\section*{Implanted gallium at a receding silicon surface}

A focused beam of 30 keV Ga$^+$ ions is rastered over a flat silicon surface. Each ion removes silicon and may itself come to rest below the surface. The question is how the gallium concentration at the surface depends on the depth $z$ eroded so far.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The fluence $\Phi$ is the number of incident ions per unit area of the silicon surface. It is laterally uniform, and erosion is treated as continuous.
\item The yield $Y$ is the number of silicon atoms removed per incident ion. It is constant, as is the silicon atomic density $n$.
\item Depth is measured along the surface normal. Per incident ion, the number that comes to rest between depths $u$ and $u+du$ below the surface present at impact is $g(u)\,du$ for $u\ge 0$, with
\begin{equation}
g(u)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\!\left[-\frac{(u-R_p)^2}{2\sigma^2}\right],\qquad \sigma\equiv\Delta R_p .
\label{eq:g}
\end{equation}
The part of the Gaussian at $u<0$ stands for ions that do not stay in the solid.
\item Retained gallium is dilute: it changes neither $n$, $Y$ nor $g$, and it adds no volume.
\item Gallium at rest does not diffuse and is not displaced by later ions. When a slab is eroded, all the gallium in it leaves.
\end{enumerate}

The model has a tilted beam with assumed parameters: $n=50$ nm$^{-3}$, $Y=12$, $R_p=15$ nm and $\sigma=6$ nm. The numerical results below belong to this model.

A slab of thickness $dz$ holds $n\,dz$ silicon atoms per unit area. Removing it takes $d\Phi$ ions, where $Y\,d\Phi=n\,dz$. Since $Y$ and $n$ are constant,
\begin{equation}
d\Phi=\frac{n}{Y}\,dz,\qquad \Phi=\frac{n z}{Y}.
\label{eq:fluence}
\end{equation}

\textbf{Stop and predict.} Will the surface concentration grow in proportion to $z$, or will it level off? Write down your choice and a reason before you go on.

\subsection*{A wrong attempt}

\emph{The argument in this section is wrong. Look for the line at which it fails.}

After an eroded depth $z$, the surface has received the fluence $nz/Y$. Each ion has the depth distribution $g$. The gallium concentration at depth $x$ below the present surface is therefore
\begin{equation}
C_{\mathrm{w}}(x;z)=\Phi\,g(x)=\frac{n z}{Y}\,g(x)\qquad\text{(wrong)}.
\label{eq:wrongprofile}
\end{equation}
At the surface, $x=0$, this gives
\begin{equation}
C_{\mathrm{w}}(0;z)=\frac{n z}{Y}\,\frac{1}{\sqrt{2\pi}\,\sigma}\exp\!\left(-\frac{R_p^2}{2\sigma^2}\right)\qquad\text{(wrong)}.
\label{eq:wrongsurface}
\end{equation}
For $z=R_p+2\sigma=27$ nm the formula yields 0.329 nm$^{-3}$. It also says that the concentration grows in proportion to the eroded depth, without limit.

\subsection*{The symptom}

\textbf{Stop and predict.} Count the gallium. According to \eqref{eq:wrongprofile}, how many of the ions that came to rest in the solid have since been removed by erosion?

Let $G$ be the fraction of incident ions that come to rest in the solid:
\begin{equation}
G=\int_0^\infty g(u)\,du=\frac12\left[1+\operatorname{erf}\!\left(\frac{R_p}{\sqrt2\,\sigma}\right)\right].
\label{eq:G}
\end{equation}
The number that have come to rest, per unit area, is $\Phi G=nzG/Y$. The number still present according to the wrong profile is
\begin{equation}
\int_0^\infty C_{\mathrm{w}}(x;z)\,dx=\frac{n z}{Y}\,G .
\label{eq:wrongcount}
\end{equation}
The two numbers are equal, so no gallium has been removed.

Yet \eqref{eq:wrongsurface} puts gallium at the surface, and the surface is being eroded. A slab $dz'$ takes away $C_{\mathrm{w}}(0;z')\,dz'$ gallium atoms per unit area. Up to depth $z$ the loss would be
\begin{equation}
\int_0^z C_{\mathrm{w}}(0;z')\,dz'=\frac{n z^2}{2Y}\,g(0)>0 .
\label{eq:wrongloss}
\end{equation}
The same attempt thus predicts a zero loss and a positive loss. It contradicts itself at every $z>0$.

\subsection*{The faulty line}

The fluence relation \eqref{eq:fluence} follows from counting silicon, and the integral \eqref{eq:G} is a property of the Gaussian. The fault lies in \eqref{eq:wrongprofile}. That line multiplies the whole fluence by one distribution, centred at $R_p$ below the \emph{present} surface. It treats every earlier ion as if its distance from the surface had stayed the same.

\textbf{Stop and predict.} An ion came to rest at depth $u$ when the eroded depth was $z'$. How far below the surface is it when the eroded depth has become $z$?

The ion has stayed at rest in the silicon while the surface has advanced by $z-z'$ towards it. Its present depth is
\begin{equation}
x=u-(z-z').
\label{eq:shift}
\end{equation}
If this is negative, the ion has been removed with the silicon around it. Earlier ions move towards the surface as the surface recedes, and this shift is missing from \eqref{eq:wrongprofile}.

\subsection*{The mended derivation}

Use a coordinate fixed in the silicon: let $X$ be the depth below the \emph{original} surface. When the eroded depth is $z'$, the surface lies at $X=z'$, so a point $X$ is at depth $X-z'$ below it.

\textbf{Step 1: add one increment.} While the surface recedes by $dz'$, the fluence $n\,dz'/Y$ arrives. By premise 3 it adds the concentration
\begin{equation}
dC=\frac{n}{Y}\,g(X-z')\,dz'
\label{eq:increment}
\end{equation}
at the fixed point $X$.

\textbf{Step 2: add all increments.} A point with $X\ge z$ is still in the solid and has kept everything deposited there. Hence
\begin{equation}
C=\frac{n}{Y}\int_0^z g(X-z')\,dz' .
\label{eq:sum}
\end{equation}

\textbf{Step 3: return to the present surface.} Put $X=x+z$ and substitute $u=x+z-z'$, so that $du=-dz'$. The limits $z'=0$ and $z'=z$ become $u=x+z$ and $u=x$. Reversing the limits absorbs the minus sign:
\begin{equation}
C(x;z)=\frac{n}{Y}\int_x^{x+z}g(u)\,du .
\label{eq:profileint}
\end{equation}

\textbf{Step 4: do the integral.} With $t=(u-R_p)/(\sqrt2\,\sigma)$ and $\operatorname{erf}(y)=(2/\sqrt\pi)\int_0^y e^{-t^2}dt$,
\begin{equation}
C(x;z)=\frac{n}{2Y}\left[\operatorname{erf}\!\left(\frac{x+z-R_p}{\sqrt2\,\sigma}\right)-\operatorname{erf}\!\left(\frac{x-R_p}{\sqrt2\,\sigma}\right)\right].
\label{eq:profile}
\end{equation}

\textbf{Stop and predict.} Set $x=0$. What happens to the sign of the second error function?

The error function is odd, so the minus sign turns into a plus sign. The surface concentration $C_s(z)=C(0;z)$ is
\begin{equation}
C_s(z)=\frac{n}{2Y}\left[\operatorname{erf}\!\left(\frac{z-R_p}{\sqrt2\,\sigma}\right)+\operatorname{erf}\!\left(\frac{R_p}{\sqrt2\,\sigma}\right)\right].
\label{eq:result}
\end{equation}
At $z=0$ the two terms cancel, as they must for silicon that held no gallium at the start.

\subsection*{Reading the result}

\textbf{Stop and predict.} At which eroded depth does the surface concentration rise most steeply?

Equation \eqref{eq:profileint} with $x=0$ gives
\begin{equation}
\frac{dC_s}{dz}=\frac{n}{Y}\,g(z).
\label{eq:slope}
\end{equation}
The slope repeats the range distribution and is largest at $z=R_p$. At that depth the first error function vanishes and the concentration is $(n/2Y)\operatorname{erf}[R_p/(\sqrt2\,\sigma)]$. In the model this is 2.06 nm$^{-3}$.

For long erosion the first error function tends to 1, so that
\begin{equation}
C_s(\infty)=\frac{n}{Y}\,G .
\label{eq:limit}
\end{equation}
This plateau tends to $n/Y$ when $R_p/\sigma$ becomes large, because then $G\to1$. In the model $n/Y=4.17$ nm$^{-3}$ and $G=0.9938$.

At $z=R_p+2\sigma$ the first argument is $\sqrt2$, and
\begin{equation}
C_s(R_p+2\sigma)=\frac{n}{2Y}\left[\operatorname{erf}(\sqrt2)+\operatorname{erf}\!\left(\frac{R_p}{\sqrt2\,\sigma}\right)\right].
\label{eq:saturation}
\end{equation}
The model value is 4.05 nm$^{-3}$, which is 97.1\% of $n/Y$. In this sense the surface saturates near $n/Y$ after an eroded depth of about $R_p+2\sigma$. By \eqref{eq:fluence}, this depth takes a fluence of 112 nm$^{-2}$.

The plateau also bears on the dilute premise. Since $C_s$ rises towards $nG/Y$, the ratio $C_s/n$ stays below $G/Y=0.0828$, which is less than a tenth.

\subsection*{Does the symptom disappear?}

Repeat the gallium count with the mended profile. Differentiating \eqref{eq:profileint} gives
\begin{equation}
\frac{\partial C}{\partial z}=\frac{n}{Y}\,g(x+z),\qquad
\frac{\partial C}{\partial x}=\frac{n}{Y}\,[g(x+z)-g(x)],
\label{eq:derivatives}
\end{equation}
and therefore
\begin{equation}
\frac{\partial C}{\partial z}=\frac{n}{Y}\,g(x)+\frac{\partial C}{\partial x}.
\label{eq:transport}
\end{equation}
The first term on the right is fresh implantation. The second is the shift of earlier gallium towards the surface. Without the second term, integration over $z$ returns the wrong profile \eqref{eq:wrongprofile}.

Let $N(z)=\int_0^\infty C(x;z)\,dx$ be the retained gallium per unit area. Integrate \eqref{eq:transport} over $x$. Since $C\to0$ as $x\to\infty$,
\begin{equation}
\frac{dN}{dz}=\frac{n}{Y}\,G-C_s(z).
\label{eq:balance}
\end{equation}
Supply minus removal equals the change in content. The loss is now the gallium that the eroded slab contains, and the contradiction has gone. On the plateau \eqref{eq:limit} the two terms are equal: each newly retained ion is matched, on average, by one that leaves.

\subsection*{The size of the error}

\textbf{Stop and predict.} Is the wrong surface concentration too low or too high?

The difference between the two answers obeys
\begin{equation}
\frac{d}{dz}\left[C_s(z)-C_{\mathrm{w}}(0;z)\right]=\frac{n}{Y}\,[g(z)-g(0)].
\label{eq:difference}
\end{equation}
The Gaussian is symmetric about $R_p$, so $g(2R_p)=g(0)$. The difference starts at zero, grows up to $z=2R_p$ and then falls. Because $C_s$ is bounded and $C_{\mathrm{w}}$ is not, the difference crosses zero once, at a depth $z_\times>2R_p$. The wrong answer is too low before $z_\times$ and too high after it. Solving $C_s(z_\times)=C_{\mathrm{w}}(0;z_\times)$ for the model gives $z_\times=340$ nm.

The mended surface concentration has almost levelled off at $R_p+2\sigma$, while the wrong one is still small there and overtakes it only at $z_\times$. Both are plotted against the eroded depth for $n=50$ nm$^{-3}$, $Y=12$, $R_p=15$ nm and $\sigma=6$ nm. The depth axis is logarithmic, so the wrong answer, which is proportional to $z$, appears as a curve that bends upwards.

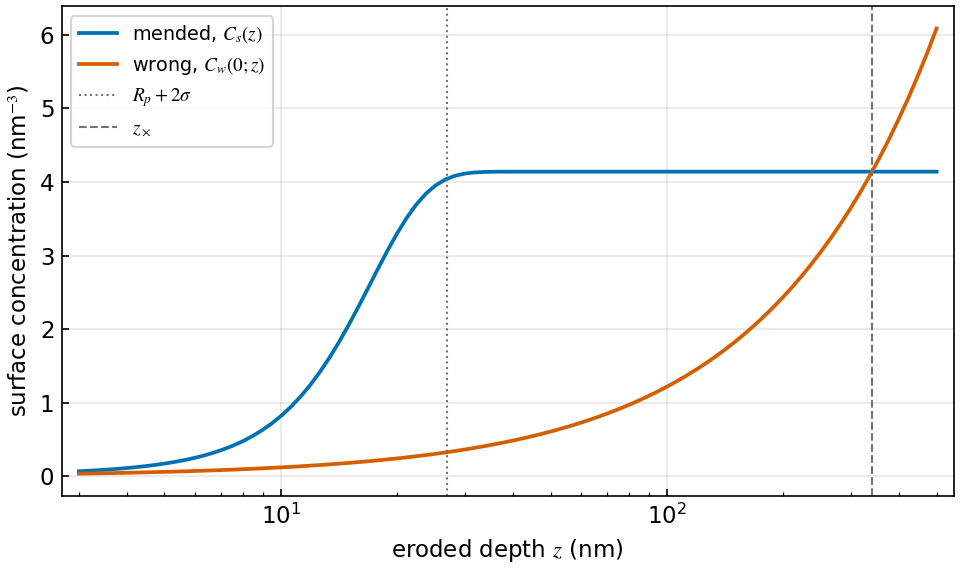

\begin{center}
\begin{tabular}{lcccc}
\hline
Eroded depth & $z$ (nm) & $C_s$ (nm$^{-3}$) & $C_{\mathrm{w}}$ (nm$^{-3}$) & $C_{\mathrm{w}}/C_s$\\
\hline
$R_p$ & 15 & 2.06 & 0.183 & 0.0887\\
$R_p+2\sigma$ & 27 & 4.05 & 0.329 & 0.0812\\
$2R_p$ & 30 & 4.11 & 0.365 & 0.0887\\
deep trench & 1000 & 4.14 & 12.2 & 2.94\\
\hline
\end{tabular}
\end{center}

At $R_p+2\sigma$, where the surface is close to its plateau, the slip gives less than a tenth of the mended value: the mended concentration is larger by a factor of 12.3. At the bottom of the deep trench the slip overstates the concentration by a factor of 2.94.

\subsection*{Two further predictions}

\textbf{1. Where is the gallium peak?} The wrong profile keeps its maximum at $R_p$ below the surface. Predict what the mended profile does, then use \eqref{eq:derivatives}.

The derivative $\partial C/\partial x$ vanishes where $g(x+z)=g(x)$. For $z>0$ the points $x$ and $x+z$ must then lie symmetrically about $R_p$, so
\begin{equation}
x_{\max}=R_p-\frac z2\qquad (0<z\le 2R_p).
\label{eq:peak}
\end{equation}
At smaller $x$ the point $x$ is farther from $R_p$ than $x+z$ is, and the concentration rises with depth. At larger $x$ it falls. The peak approaches the surface by half the eroded depth and reaches it at $z=2R_p$. For $z>2R_p$ the concentration falls with depth from the surface onwards. In the model, at $z=R_p+2\sigma$, the peak lies 1.5 nm below the surface.

\textbf{2. How much gallium is retained after long erosion?} Predict whether $N$ has a limit, then integrate \eqref{eq:profileint} with $z\to\infty$.

Exchanging the order of integration gives
\begin{equation}
N(\infty)=\frac nY\int_0^\infty\!dx\int_x^\infty\! g(u)\,du=\frac nY\int_0^\infty u\,g(u)\,du .
\label{eq:retained}
\end{equation}
Write $u=R_p+(u-R_p)$ and use $(u-R_p)\,g(u)=-\sigma^2\,dg/du$. Then
\begin{equation}
N(\infty)=\frac nY\left[R_p\,G+\sigma^2 g(0)\right].
\label{eq:retainedresult}
\end{equation}
The limit is finite, and its model value is 62.6 nm$^{-2}$. For the deep trench the wrong count \eqref{eq:wrongcount} gives 4141 nm$^{-2}$, because it keeps every ion that the receding surface has already carried away.